1. On the premises.

A gas fills the half-space z > 0. A mask covers the plane z = 0 except for one circular opening S of radius a, and r is the distance from the axis of the opening. Four premises define the problem and the range in which the result holds.

(i) One dilute species limits growth. Its number density c obeys Fick's law with a constant diffusion coefficient D, right down to the plane. The gas is at rest, the state is steady, and the species does not react in the gas. Hence ∇²c = 0.

(ii) The mask is unbounded, has zero thickness and is inert: it takes up nothing and carries nothing along its surface. Hence ∂c/∂z = 0 at z = 0 for r > a.

(iii) The crystal in the opening is flat and level with the mask. It incorporates the species irreversibly and at first order, with a uniform rate constant k > 0 that has the dimension of a velocity. The incorporated flux j is counted positive toward the crystal. Fick's flux along +z is −D ∂c/∂z, so the balance at the surface reads

j = D ∂c/∂z = k c at z = 0, r < a.

(iv) The density is continuous up to the plane and tends to n > 0 far from the opening.

2. On which rate is bounded.

Angle brackets denote the mean over the opening, ⟨f⟩ = (1/(πa²)) ∫ f dA, with the integral taken over S. The quantity to be bounded is the mean flux J = ⟨j⟩. If each incorporated molecule adds one formula unit of volume Ω to the crystal, the mean growth rate of the flat surface is v = ΩJ.

When lengths are measured in units of a and densities in units of n, one parameter remains in the problem, the Damköhler number

Λ = ka/D.

The ratio J/(kn) is therefore a function of Λ.

3. On the 2π in the kernel.

Let u = n − c be the depletion. It is harmonic and vanishes at infinity. A point sink on the plane that removes q molecules per unit time produces, at distance ρ, the depletion u = q/(2πDρ). This field is harmonic, and it is even in z, so it sends no flux through the plane away from the sink. Its inward flux is q/(2πρ²), and a hemisphere has area 2πρ², so the inflow is q. The factor is 2π because the sink draws on half of space.

Each element dA′ of the opening is such a sink, of strength j dA′. The Neumann problem for a field that vanishes at infinity has a unique solution, so the sum of these fields is the depletion. At a point x of the opening it equals Gj, where the linear operator G is defined by

Gf(x) = (1/(2πD)) ∫ f(x′) dA′/|x − x′|.  (1)

Premise (iii) gives c = j/k in the opening, and c + u = n. Therefore

j/k + Gj = n at every point of S.  (2)

The mask and the far field are now contained in G, and the problem is confined to the disc.

4. On removing the singularity of the kernel.

Take plane polar coordinates centred on x, with distance s = |x − x′| and direction φ measured from a fixed axis. Then dA′ = s ds dφ, and the factor s cancels the denominator in (1). The two rays with directions φ and φ + π together form a chord of the disc through x.

Label a chord by its direction φ and its signed distance y from the centre, and let P_f(y, φ) be the integral of f along it. Equation (1) becomes

Gf(x) = (1/(2πD)) ∫₀^π P_f(y, φ) dφ,  (3)

where for each φ the value of y is that of the chord through x.

Multiply (3) by a second function h(x) and average over the disc. For bounded functions, Fubini's theorem lets the integral over φ be done last. At fixed φ use the coordinate y across the chords and a coordinate t along them, so that dA = dy dt. The factor P_f does not depend on t, and the integral of h over t is P_h. Hence

⟨h Gf⟩ = (1/(2π²a²D)) ∫₀^π dφ ∫ P_h P_f dy.  (4)

Here and below y runs from −a to a. The same coordinates give, for each direction,

∫ P_f dy = πa² ⟨f⟩.  (5)

Two properties of G can be read from (4). It is symmetric, ⟨h Gf⟩ = ⟨f Gh⟩, because the right side is unchanged when f and h are exchanged. It is non-negative, ⟨f Gf⟩ ≥ 0, because for h = f the integrand is a square. The second property holds even when f changes sign, and it will be used for such functions.

5. On where 8/(3π) comes from.

Take the uniform profile f = 1. A chord at distance y has half-length b = √(a² − y²), so its chord integral is 2b. Then

∫ (2b)² dy = 4 ∫ (a² − y²) dy = 16a³/3.

The integral over φ in (4) supplies a factor π. Writing G1 for G applied to the constant function 1, we obtain

⟨G1⟩ = (1/(2πa²D)) · 16a³/3 = β₁ a/D, with β₁ = 8/(3π).  (6)

A uniform unit flux thus causes a mean depletion β₁a/D.

The depletion that it causes is not uniform. For a point at radius r, choose the fixed axis through that point, so that |y| = r sin φ. Equation (3) gives

G1(r) = (1/(πD)) ∫₀^π √(a² − r² sin²φ) dφ = (2a/(πD)) E(r²/a²),  (7)

where E(m) is the complete elliptic integral of the second kind, the integral of √(1 − m sin²φ) from 0 to π/2. Since E(0) = π/2 and E(1) = 1, the depletion is a/D at the centre and 2a/(πD) at the rim.

6. On where π/4 comes from.

Let f be any bounded profile with ⟨f⟩ = 1. The Cauchy–Schwarz inequality on the interval of length 2a, together with (5), gives for each direction

∫ P_f² dy ≥ (∫ P_f dy)²/(2a) = π²a³/2.

Inserting this in (4),

⟨f Gf⟩ ≥ β₀ a/D, with β₀ = π/4.  (8)

Equality in the Cauchy–Schwarz step requires the same integral on every chord. The profile

ψ(r) = a/(2√(a² − r²))

has this property. With t measured from the midpoint of a chord, a² − r² = b² − t². The integral of 1/√(b² − t²) from −b to b is π for any b, so P_ψ = πa/2.

Although ψ is unbounded at the rim, it is positive, so the rearrangements behind (3) and (5) remain valid for it by Tonelli's theorem. They give

⟨ψ⟩ = 1 and Gψ = πa/(4D) = β₀ a/D at every point of S.  (9)

The constant β₁ therefore belongs to a uniform flux, and the constant β₀ to a uniform depletion.

7. On turning the flux into a resistance.

For a bounded function f define

Q[f] = ⟨f²⟩/k + ⟨f Gf⟩.

By note 4, Q[f] ≥ ⟨f²⟩/k, so Q[f] is positive whenever ⟨f²⟩ is.

Multiply (2) by j and average: Q[j] = nJ. Because n > 0, equation (2) excludes j = 0, and so J > 0. We may then divide by J. Define the normalised profile g = j/J, which has ⟨g⟩ = 1, and the resistance R = n/J. Equation (2) becomes

g/k + Gg = R at every point of S.  (10)

Multiplying by g and averaging gives

R = Q[g] = ⟨g²⟩/k + ⟨g Gg⟩.  (11)

The true profile is not uniform. If g were 1, equation (10) would make G1 constant, contrary to (7). Since g is continuous by premise (iv), it follows that ⟨(g − 1)²⟩ > 0. This fact makes both bounds strict.

8. On why a guessed profile underestimates the flux.

Let f be any bounded profile with ⟨f⟩ = 1, and write f = g + h, so that ⟨h⟩ = 0. Expand Q and use the symmetry of G to join the two cross terms:

Q[f] = Q[g] + 2⟨h (g/k + Gg)⟩ + Q[h].

By (10) the inner bracket is the constant R, so the middle term is 2R⟨h⟩ = 0. With (11),

Q[f] = R + Q[h] ≥ R.  (12)

The true profile thus minimises Q among profiles of unit mean. Any trial profile gives an upper bound on R and hence a lower bound on J = n/R.

Choose f = 1. Then Q[1] = 1/k + β₁a/D by (6), and Q[h] > 0 because h = 1 − g is not zero. Therefore

R < 1/k + β₁ a/D.  (13)

9. On the opposite bound, which uses no trial profile.

Bound the two terms of (11) separately. Since ⟨g⟩ = 1,

⟨g²⟩ = 1 + ⟨(g − 1)²⟩ > 1.

The profile g is bounded and has unit mean, so (8) applies to it and gives ⟨g Gg⟩ ≥ β₀a/D. Adding the two estimates,

R > 1/k + β₀ a/D.  (14)

The first term of Q is smallest for a uniform flux, and the second for the flux ψ that is concentrated at the rim. One profile cannot be both, so the sum of the two separate minima lies below the true resistance.

10. On the result and its width.

Insert (13) and (14) in J = n/R and multiply numerator and denominator by k. For all positive finite k, a and D,

kn/(1 + 8ka/(3πD)) < J < kn/(1 + πka/(4D)).  (15)

Multiplication by Ω gives the bounds on the mean growth rate v. An equivalent statement is that a surface resistance and a diffusion resistance add in series,

R = 1/k + β a/D, or J = kn/(1 + βΛ),  (16)

where the coefficient β defined by this equation depends on Λ and lies between β₀ = 0.7854 and β₁ = 0.8488.

The ratio of the upper to the lower bound in (15) is (1 + β₁Λ)/(1 + β₀Λ). Its derivative with respect to Λ is (β₁ − β₀)/(1 + β₀Λ)², which is positive. The ratio therefore rises from 1 at Λ = 0 toward β₁/β₀ = 32/(3π²). For every Λ the upper bound exceeds the lower by less than the limiting amount, which is 8.08 percent.

11. On why β₁ cannot be lowered.

Take h = 1 − g and put δ = β₁ − β, which is positive. Equations (12) and (16) give Q[h] = δa/D. Split the depletion (7) into its mean and a remainder,

G1 = (a/D)(β₁ + χ), with χ(r) = (2/π) E(r²/a²) − β₁.

Then ⟨χ⟩ = 0, and quadrature gives σ² = ⟨χ²⟩ = 0.00974.

By linearity and (10), h/k + Gh = 1/k + G1 − R. Multiply by h and average. The constant terms drop out because ⟨h⟩ = 0, leaving Q[h] = (a/D)⟨hχ⟩. Thus δ = ⟨hχ⟩. Also ⟨h²⟩ ≤ kQ[h] = Λδ. The Cauchy–Schwarz inequality now gives δ² ≤ σ²⟨h²⟩ ≤ σ²Λδ, and division by δ yields

β₁ − σ²Λ ≤ β < β₁.  (17)

Hence β tends to β₁ as Λ → 0. No smaller constant can replace 8/(3π) in (15) for all Λ.

12. On why β₀ cannot be raised.

The profile ψ cannot itself be put into (12), because ⟨ψ²⟩ diverges at the rim. Cut it off at the radius a√(1 − ε²), with 0 < ε < 1, and set it to zero beyond. Direct integration shows that the cut profile has mean 1 − ε and mean square (1/2) ln(1/ε). Let f be the cut profile divided by 1 − ε, so that f is bounded and ⟨f⟩ = 1.

The kernel in (1) is positive and 0 ≤ f ≤ ψ/(1 − ε). By (9), therefore, Gf ≤ β₀a/(D(1 − ε)) throughout the opening, and ⟨f Gf⟩ obeys the same bound. Insert these results in R ≤ Q[f], use (16), multiply by D/a and drop the term 1/Λ from the left side:

β < β₀/(1 − ε) + ln(1/ε)/(2Λ(1 − ε)²).

For Λ > 1 choose ε = 1/Λ. The right side then tends to β₀ as Λ → ∞, and since β > β₀, so does β. No larger constant can replace π/4 in (15) for all Λ. When k → ∞ at fixed a and D, the total uptake πa²J tends to πaDn/β₀ = 4Dan.

13. On narrowing the interval at a given Λ.

Equation (12) accepts better trial profiles than the uniform one. Take f = Σ w_m f_m, with f_m = (1 − r²/a²)^m and m = 0, …, N − 1. The means are μ_m = ⟨f_m⟩ = 1/(m + 1), and ⟨f_l f_m⟩ = 1/(l + m + 1).

On a chord f_m = (b² − t²)^m/a^(2m). The substitution t = bτ gives the chord integral aB_m (b/a)^(2m+1), where

B_m = ∫ (1 − τ²)^m dτ = √π Γ(m + 1)/Γ(m + 3/2),

with τ running from −1 to 1. The product of two chord integrals contains (1 − y²/a²)^(l+m+1), whose integral over y is aB_(l+m+1). Equation (4) then gives kQ[f] = wᵀAw, with the positive definite matrix

A_lm = 1/(l + m + 1) + (Λ/(2π)) B_l B_m B_(l+m+1).

Minimising under the condition μᵀw = 1 with a Lagrange multiplier gives w = A⁻¹μ/(μᵀA⁻¹μ), and the minimum is 1/(μᵀA⁻¹μ). Since J/(kn) = 1/(kR), equation (12) yields

J/(kn) ≥ μᵀA⁻¹μ.  (18)

For N = 1, with B₀ = 2 and B₁ = 4/3, the right side is the lower bound of (15).

14. On the numbers for InP in a hole in SiN.

Consider InP growing in an opening of diameter 20 µm, so that a = 10 µm, in a SiN mask at a total pressure p = 100 mbar and a temperature T = 900 K. The indium carrier is taken as the limiting species, with a far mole fraction X = 1.0 × 10⁻⁶. Premises (i) to (iv) are imposed, including the continuum law on the scale of the hole and the inertness of the mask. The assumed parameters are D = 5 cm²/s, k = 40 m/s and Ω = 0.05 nm³. The results below are those of this model and are not measured properties of InP or SiN.

The ideal gas law, with Boltzmann's constant k_B, gives n = Xp/(k_B T) = 8.05 × 10¹¹ cm⁻³. Without depletion the flux would be kn = 3.22 × 10¹⁵ cm⁻² s⁻¹ and the growth rate Ωkn = 1.610 nm/s.

The Damköhler number is Λ = 0.80. The bounds (15) become

0.5956 < J/(kn) < 0.6141.

Because J = k⟨c⟩, these are also bounds on the mean density over the opening as a fraction of n. The mean growth rate satisfies

0.9586 nm/s < v < 0.9885 nm/s,

and the upper value exceeds the lower by 3.1 percent.

Equation (18) with N = 6 raises the lower bound on J/(kn) to 0.5975. Equation (17) gives β ≥ 0.8410, which by (16) lowers the upper bound to 0.5978. The mean growth rate of the model therefore lies between 0.9617 nm/s and 0.9622 nm/s, in the lower half of the interval allowed by (15).

The plot below shows, as functions of Λ, the upper bound on β that follows from (16) and (18) with N = 6, and the lower bound given by the larger of β₀ and β₁ − σ²Λ. The true β lies between the two curves and passes from β₁ at small Λ, where the flux is nearly uniform, to β₀ at large Λ, where the depletion is nearly uniform. At the value Λ = 0.80 of the example the curves almost coincide and are still close to β₁, which is why the growth rate lies near the lower bound of (15).

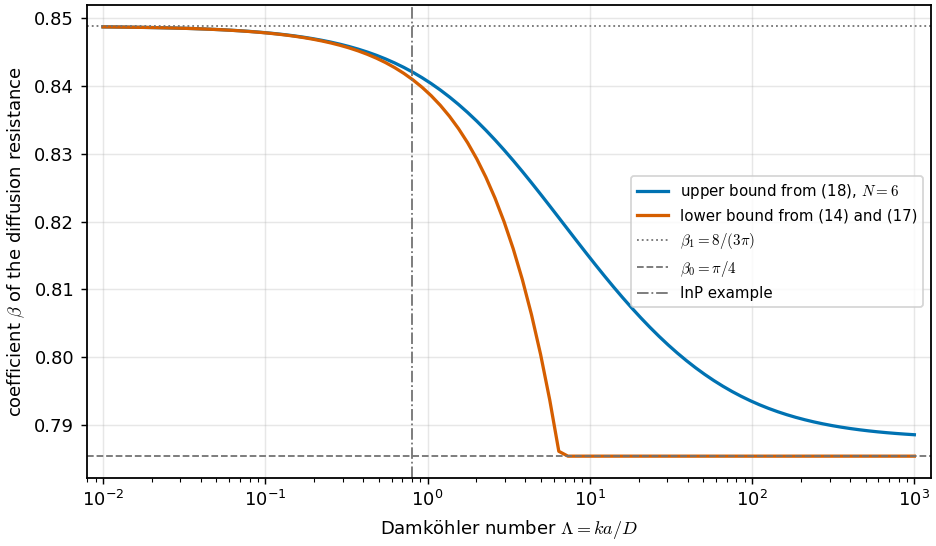

